**Claim:** Once you have measured how heavy an electron becomes by dragging a lattice distortion along, you also know how narrow its band is, because a single factor, $e^{-\alpha^2}$, slows all its motion.

The test case is a model chain with one electron at zero temperature, bare hopping $t$, phonon energy $\omega$ and electron-phonon coupling $g$. Explanation A keeps only the slowed nearest-neighbour hop $t_1$. Explanation B adds $t_2$, a two-site hop through a short-lived excited lattice. The reference, "ring", is a numerical diagonalization at $\alpha^2=4$.

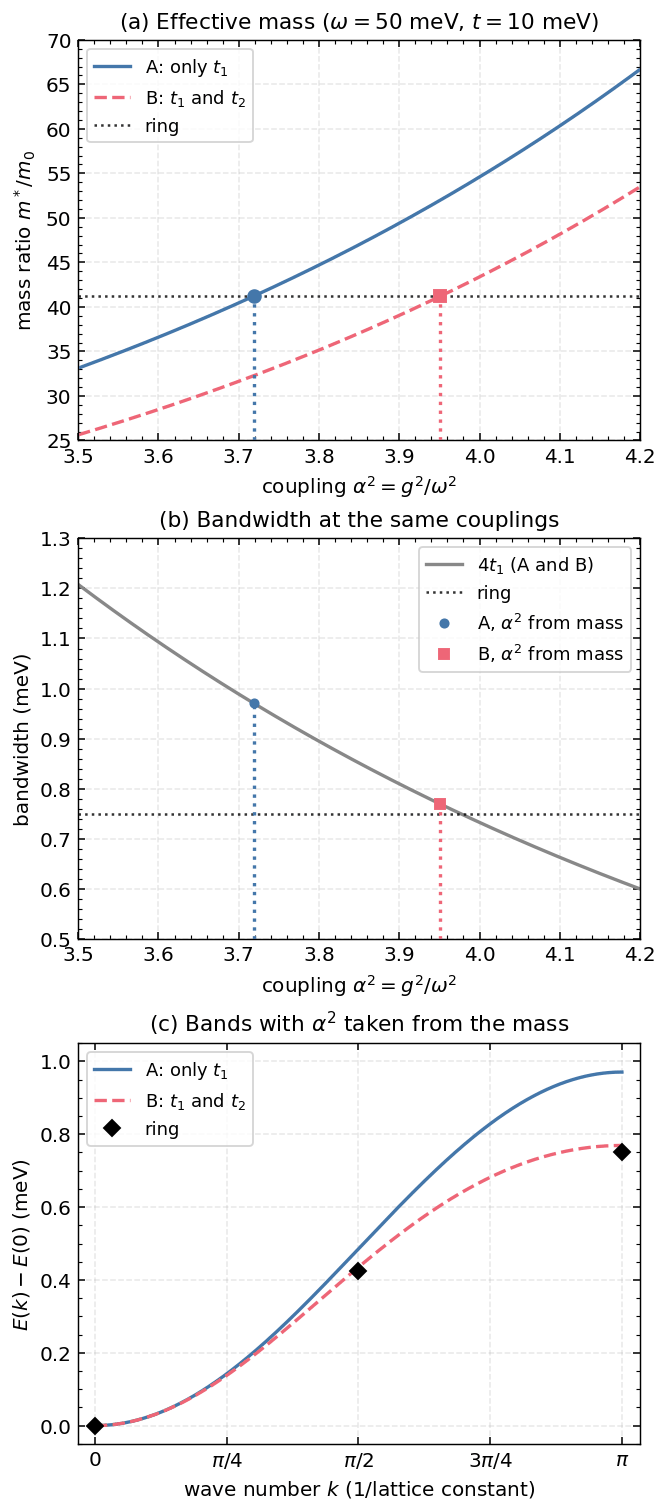

**Where it fails:** In panel (a), both explanations reproduce the ring's mass exactly, each with its own coupling, so the mass can't choose between them. Follow the two markers down to panel (b): only one lands near the dotted line. Panel (c) shows why the mass was blind. It measures the curvature at $k=0$, where the curves coincide, and they separate clearly only beyond $\pi/4$.

**A measurement that decides:** Go to large $k$. There are two options.

1. *Measure the energy at $k=\pi$, relative to $k=0$.* With $t_1$ alone, the curvature at $k=0$ fixes the full height of the band: the measured mass $m^*$ and the lattice constant give 0.97 meV. The ring lies 0.2 meV lower, which rules out A without any knowledge of the bare band.
2. *Add the energy at $k=\pi/2$.* With $t_1$ alone the band is a pure cosine, and its midpoint lies at half its full height for any coupling. Halve the height of the last diamond and compare with the middle one: the middle one sits about 0.05 meV too high. That excess is the mark of $t_2$, and finding it needs neither $\alpha^2$ nor any mass.

The second test thus saves the mass measurement but needs about four times finer energy resolution. In a real crystal both tests share one loophole: a second-neighbour hop already present without phonons could also distort the cosine. This model has none, so a rigid-lattice band calculation should accompany the experiment.